# Channel width of a cold plate at fixed pressure drop

## Premises and dimensions

**Student:** Narrower channels put more wall into the same plate. Why should there be a best width?

**Lecturer:** Because at fixed pressure drop they also pass less liquid. Take a plate of length $L$ along the flow direction $x$ and breadth $W$, cut into channels of width $w$ and depth $H$. The open fraction $\phi$, channel width over pitch, is fixed, and the channel count $\phi W/w$ is treated as continuous. A power $P$ enters uniformly at the fin roots. The resistance $R$ is the root temperature at the outlet minus the inlet temperature, divided by $P$. The liquid has constant viscosity $\mu$, density $\rho$, specific heat $c$, conductivity $k$ and diffusivity $\alpha=k/\rho c$.

The flow is laminar and developed in velocity and temperature, and the whole pressure drop $\Delta p$ goes into wall friction. The channels are tall, $H\gg w$, so we treat them as gaps between parallel plates, heated through the fin faces. The fins are efficient, meaning isothermal over their cross section. Conduction along the flow and viscous heating are omitted.

**Student:** With that many parameters, what can dimensional analysis give?

**Lecturer:** Parallel gaps add their conductances, so $1/R\propto\phi WH$. Without inertia, $\Delta p$ and $\mu$ enter as a ratio. Thus $R\phi WH$ depends on $w$, $L$, $\Delta p/\mu$, $\alpha$ and $k$. Six quantities with three dimensions (length, time, power per kelvin) leave three groups:

$$\frac{k\phi WH}{L}R=f\!\left(\frac wL,\mathrm{Be}\right),\qquad \mathrm{Be}=\frac{\Delta p\,L^2}{\mu\alpha}.$$

The best $w/L$ is therefore a function of the Bejan number $\mathrm{Be}$.

## The optimum

**Student:** The dimensions don't say which function.

**Lecturer:** The transport equations do. Let $y$ be the distance from a wall and $\xi=2y/w-1$. The balance $\mu v''=-\Delta p/L$ with no slip gives the velocity and its mean:

$$v=\tfrac32u(1-\xi^2),\qquad u=\frac{\Delta p\,w^2}{12\mu L}.$$

A uniform flux $q$ on both walls raises the flow-weighted bulk temperature at the rate $dT_b/dx=2q/(\rho cuw)$. Integrating $\alpha\,\partial_y^2T=v\,dT_b/dx$ gives

$$T_{\rm wall}-T=\frac{qw}{16k}(5-6\xi^2+\xi^4).$$

Its flow-weighted mean is $q/h=17qw/70k$, which defines the heat transfer coefficient $h$. The Nusselt number based on $2w$ is then $\mathrm{Nu}=2wh/k=140/17$.

The volume flow is $\dot V=\phi WHu$ and the heated area is $2\phi WHL/w$. The bulk warming gives the caloric resistance $1/\rho c\dot V$, and the step from bulk to wall gives the convective resistance:

$$R_{\rm cal}=\frac{12\mu L}{\rho c\,\phi WH\,\Delta p\,w^2},\qquad R_{\rm conv}=\frac{w^2}{\mathrm{Nu}\,k\,\phi WHL}.$$

Their sum is least at the width $w_*$, where it takes the value $R_0$:

$$\boxed{w_*^4=\frac{12\,\mathrm{Nu}\,\mu\alpha L^2}{\Delta p}},\qquad R_0=\frac{2}{k\phi WH}\sqrt{\frac{12\mu\alpha}{\mathrm{Nu}\,\Delta p}}.$$

So $w_*/L=(12\,\mathrm{Nu}/\mathrm{Be})^{1/4}$, and each resistance equals $R_0/2$.

**Student:** A minimum balances slopes. Why should the values be equal?

**Lecturer:** The exponents are opposite, so $w\,dR/dw=2(R_{\rm conv}-R_{\rm cal})$. With $r=w/w_*$,

$$\frac{R}{R_0}=\frac{r^2+r^{-2}}{2}=\cosh(2\ln r).$$

Narrow channels are caloric, $R\simeq R_0/2r^2$, with relative correction $r^4$. Wide channels are convective, $R\simeq R_0r^2/2$, with relative correction $r^{-4}$. The crossover is the optimum itself, and $R$ stays within 10 % of $R_0$ for $r$ between 0.801 and 1.25.

**Student:** Your $R_0$ contains no $L$. A longer plate must help.

**Lecturer:** The best width grows as $L^{1/2}$, so both $w^2/L$ in the flow rate and $L/w^2$ in the wall conductance stay fixed. Pressure does help, as $R_0\propto\Delta p^{-1/2}$. The pumping power is $\Delta p\,\dot V=2\Delta p/(\rho cR_0)$, so halving $R_0$ takes four times the pressure and eight times the power.

## Numbers

**Student:** What does that mean for water in a copper plate?

**Lecturer:** Take a model of one, with $L=$ 3 cm, $W=$ 3 cm, $H=$ 1 mm, $\phi=$ 0.5 and $\Delta p=$ 0.2 bar. The model liquid has the assumed properties $\mu=$ 0.001 Pa s, $\rho=$ 1000 kg/m³, $c=$ 4200 J/(kg K) and $k=$ 0.6 W/(m K). The numbers that follow belong to this model.

| Quantity at the optimum | Value |
|---|---|
| Bejan number | 1.26 × 10¹¹ |
| Width $w_*$ | 0.159 mm |
| Mean velocity $u_*$ | 1.40 m/s |
| Volume flow | 21.0 cm³/s |
| Pumping power | 0.420 W |
| Resistance $R_0$ | 0.0227 K/W |
| Reynolds number $\mathrm{Re}=2\rho u_*w_*/\mu$ | 445 |
| Prandtl number $\mathrm{Pr}=\mu/\rho\alpha$ | 7 |

Each correction below relaxes one premise and keeps the others.

## The entrance

**Student:** The liquid enters at uniform temperature. Isn't this plate too short for a developed profile?

**Lecturer:** The length drops out, because diffusion time over transit time is $uw^2/\alpha L=\mathrm{Nu}\,r^4$. Keep the developed velocity and subtract the developed temperature from the full one. The remainder has insulated walls and zero bulk value, so it is a sum of decaying modes $\theta(\xi)e^{-\gamma x}$ with

$$\theta''+\beta^2(1-\xi^2)\theta=0,\qquad\theta'(\pm1)=0,\qquad\gamma L=\frac{8\beta^2}{3\,\mathrm{Nu}\,r^4}.$$

The even solutions are $\theta=e^{-\beta\xi^2/2}M\big(\tfrac{1-\beta}{4},\tfrac12,\beta\xi^2\big)$, with Kummer's function $M$. The smallest positive root of the wall condition is $\beta_1=$ 4.287. Project the inlet remainder on this mode with weight $1-\xi^2$ and integrate by parts twice. The leading correction multiplies $R_{\rm conv}$ by $1-Ae^{-\gamma_1L}$, where

$$A=\frac{35\,\theta_1(1)^2}{17\beta_1^2\int_0^1(1-\xi^2)\theta_1^2\,d\xi}.$$

This gives $A=$ 0.458 and, at $r=1$, $\gamma_1L=$ 5.95. The correction there is 0.119 %, whatever the pressure, length or liquid. The decay length $1/\gamma_1$ reaches $L$ at $r=$ 1.56, which marks the crossover from developed to developing temperature on the wide side.

**Student:** You have also spent no pressure on accelerating the liquid.

**Lecturer:** Add a loss $\zeta\rho u^2/2$ concentrated at the inlet, with an assumed coefficient $\zeta=$ 1. Put $C=u_*/u=2R_{\rm cal}/R_0$. The pressure balance, divided by $\Delta p$, becomes

$$\frac{1}{Cr^2}+\frac{\varepsilon}{C^2}=1,\qquad\varepsilon=\frac{\zeta\rho u_*^2}{2\Delta p}=\frac{\zeta\,\mathrm{Nu}}{24\,\mathrm{Pr}}.$$

Hence $2R/R_0=C+C/D$ with $D=C^2-\varepsilon$. Setting the derivative with respect to $C$ to zero gives $D^2-D=2\varepsilon$, so at the new optimum

$$D=\frac{1+\sqrt{1+8\varepsilon}}{2},\qquad r^4=\frac{D+1}{2D},\qquad\frac{R}{R_0}=\frac{(D+1)^{3/2}}{\sqrt{8D}}.$$

For small $\varepsilon$, $r\simeq1-\varepsilon/4$ and $R/R_0\simeq1+\varepsilon/2$. For large $\varepsilon$, $r^4\simeq\tfrac12+(8\varepsilon)^{-1/2}$ and $R/R_0\simeq(\sqrt\varepsilon+\sqrt2)/2$. Friction takes the share $2/(D+1)$ of the pressure, so the crossover to inertia lies at $D=3$, or $\varepsilon=3$. Our model has $\varepsilon=$ 0.0490, which narrows the best channel by 1.0 % and raises the least resistance by 2.3 %.

## Short and deep fins

**Student:** Since $R_0\propto1/H$, I can remove the resistance by cutting deeper.

**Lecturer:** The heat must then climb the fins. Give them an assumed conductivity $k_s=$ 400 W/(m K) and insulated tips, and let their temperature vary with the height $z$ but not across their thickness. Keep $\mathrm{Nu}$ fixed. Let liquid at different heights exchange no heat. This presumes that its diffusion distance in one transit, $w_*/\sqrt{\mathrm{Nu}}$ at $r=1$, is small against both $H$ and the fin length $\lambda$ found below. In our model it is less than a tenth of each.

The fin array has the effective vertical conductivity $K=(1-\phi)k_s$, and the wall conductance per unit volume is $g=\phi\,\mathrm{Nu}\,k/w^2$. With $X=x/L$ and the solid and liquid temperatures measured from the inlet value,

$$K\,\partial_z^2T_s=g(T_s-T_f),\qquad\partial_XT_f=n(T_s-T_f),\qquad n=r^{-4}.$$

At the root, $-K\partial_zT_s=P/WL$. The equations supply a fin length, a resistance scale and a reduced depth:

$$\lambda=w_*\sqrt{\frac{(1-\phi)k_s}{\phi\,\mathrm{Nu}\,k}},\qquad R_\lambda=\frac{\lambda}{KWL},\qquad b=\frac H\lambda.$$

In these terms $R_0=2R_\lambda/b$. A Laplace transform in $X$, with variable $s$, gives $\hat T_f=n\hat T_s/(s+n)$ and then the root temperature

$$\hat T_s(0)=\frac{P\coth\kappa H}{WLK\kappa s},\qquad\kappa^2=\frac{s}{(s+n)\lambda^2r^2}.$$

Use $\coth a/a=a^{-2}+2\sum_{j\ge1}(a^2+p_j)^{-1}$ with $p_j=j^2\pi^2$, and invert term by term at $X=1$. With $B=b^2/r^2$ and $\sum_j2/p_j=1/3$,

$$\frac{R}{R_\lambda}=\frac{r^2+r^{-2}}{b}+\frac b3-2b\sum_{j\ge1}\frac{B}{p_j(B+p_j)}\exp\!\left(-\frac{np_j}{B+p_j}\right).$$

**Student:** Then the fins must shift your best width.

**Lecturer:** The first correction, $b/3$, contains no $w$, because the metal cross section is fixed by $\phi$. For small $b$ the last term tends to $-b^3e^{-n}/45r^2$. Its slope at $r=1$ is $-2b^3/45e$, while the first term has second derivative $8/b$. The optimum is therefore

$$r\simeq1+\frac{b^4}{180e},\qquad\frac{R}{R_0}\simeq1+\frac{b^2}{6}-\frac{b^4}{90e}.$$

Our model has $\lambda=$ 1.43 mm and $b=$ 0.700. The series puts the optimum at $r=$ 1.0004. At $r=1$ it gives $R=$ 0.0245 K/W, which is 8.1 % above $R_0$.

The plot below shows the resistance of our model against the channel width, at fixed $\Delta p=$ 0.2 bar, $H=$ 1 mm and $\phi=$ 0.5. With efficient fins it is least at $w_*=$ 0.159 mm, where the falling caloric part crosses the rising convective part. The series for $k_s=$ 400 W/(m K) lies higher by nearly the same amount at every width shown, $bR_\lambda/3=$ 0.0019 K/W, so the minimum hardly moves.

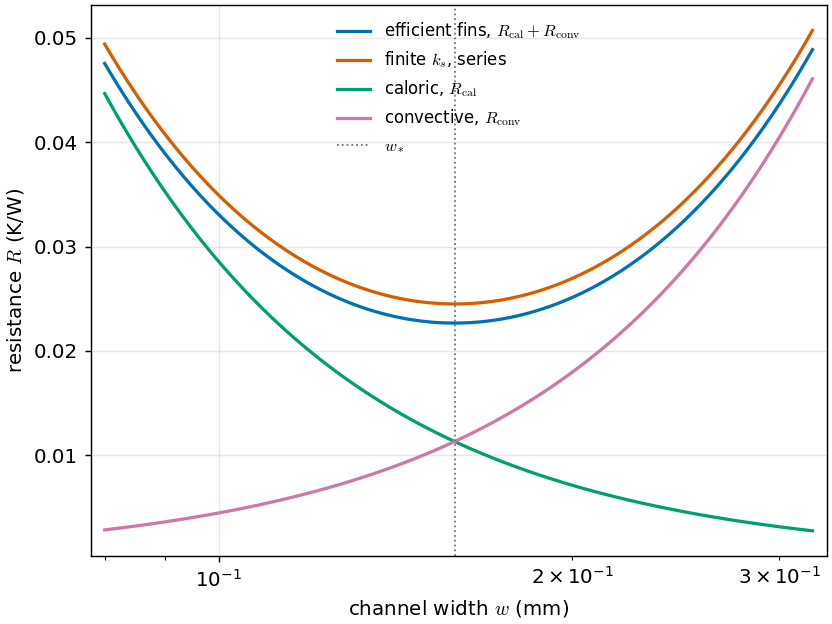

**Student:** That expansion says nothing about very deep channels.

**Lecturer:** For $b\to\infty$ set $\coth\kappa H=1$. The transform is then proportional to $(1+n/s)/\sqrt{s(s+n)}$. The inverse of $1/\sqrt{s(s+n)}$ is $e^{-nX/2}I_0(nX/2)$, where $I_\nu$ denotes a modified Bessel function. Adding $n$ times its integral over $X$ gives

$$\frac{R}{R_\lambda}=rF(n),\qquad F=e^{-n/2}\left[(1+n)I_0+nI_1\right],$$

with both functions taken at $n/2$. Since $r=n^{-1/4}$ and $F'=e^{-n/2}(I_0+I_1)/2$, the minimum obeys $4nF'=F$, that is,

$$(1-n)I_0=nI_1.$$

The root is $n=$ 0.831, so the best width is 1.047 times $w_*$. The resistance levels off at 1.443 times $R_\lambda$, or 0.0115 K/W in our model. This floor meets the asymptote $2R_\lambda/b$ at the crossover $b_c=$ 1.39.

## Where the regimes meet

**Student:** Then your square-root law in pressure cannot continue either.

**Lecturer:** Raising the pressure shortens $\lambda$ and so drives the plate toward deep fins. The scalings follow from

$$b\propto H\,\Delta p^{1/4}\sqrt{\frac{\phi}{(1-\phi)k_sL}},\qquad R_\lambda=\frac{w_*}{WL\sqrt{\mathrm{Nu}\,k\,k_s\,\phi(1-\phi)}}.$$

Vary one parameter of the model at a time and readjust the width to its optimum:

| Parameter | $R$ for $b\ll b_c$ | $R$ for $b\gg b_c$ | Deep side of the crossover |
|---|---|---|---|
| $H$ | $\propto H^{-1}$ | constant | above 1.98 mm |
| $\Delta p$ | $\propto\Delta p^{-1/2}$ | $\propto\Delta p^{-1/4}$ | above 3.07 bar |
| $L$ | constant | $\propto L^{-1/2}$ | below 7.65 mm |
| $k_s$ | constant | $\propto k_s^{-1/2}$ | below 102 W/(m K) |
| $\phi$ | $\propto\phi^{-1}$ | $\propto[\phi(1-\phi)]^{-1/2}$ | above 0.797 |

For deep fins the best open fraction is $\phi=1/2$. At $w=w_*$ the Reynolds number is $2\,\mathrm{Nu}\,L/(\mathrm{Pr}\,w_*)\propto\Delta p^{1/4}$, and it reaches an assumed laminar ceiling of 2000 at 82 bar.

**Student:** Fins that conduct well upward also conduct along the flow, which you omitted.

**Lecturer:** Compare their lengthwise conductance $KWH/L$ with $\rho c\dot V$. The ratio is $(\lambda/rL)^2$, which is 0.00227 at $r=1$. It reaches one at $r=$ 0.0476.

**Student:** You also assumed tall channels. The floor and the lid also hold back the liquid.

**Lecturer:** Expand the parabola $v$ in modes $\sin(j\pi y/w)$ with odd $j$, whose amplitudes are $4\Delta p\,w^2/(\mu L\pi^3j^3)$. No slip at the floor subtracts each mode multiplied by $e^{-j\pi z/w}$, and the lid does likewise. Integrating both deficits over the cross section multiplies the flow rate, to first order in $w/H$, by

$$1-\sigma\frac wH,\qquad\sigma=\frac{192}{\pi^5}\sum_{j\ \rm odd}j^{-5}.$$

Here $\sigma=$ 0.630, so our model passes 10 % less liquid than the parallel-plate value. The width $w_*$ would reach $H$ if the pressure drop fell to 12.7 Pa or the length grew to 1.19 m.

Tall channels and efficient fins together require $w_*\ll H\ll\lambda$. The span of that window, $\lambda/w_*$, is independent of pressure and length and equals 9.0 in our model. A necessary condition for the two premises to hold together is therefore $(1-\phi)k_s\gg\phi\,\mathrm{Nu}\,k$.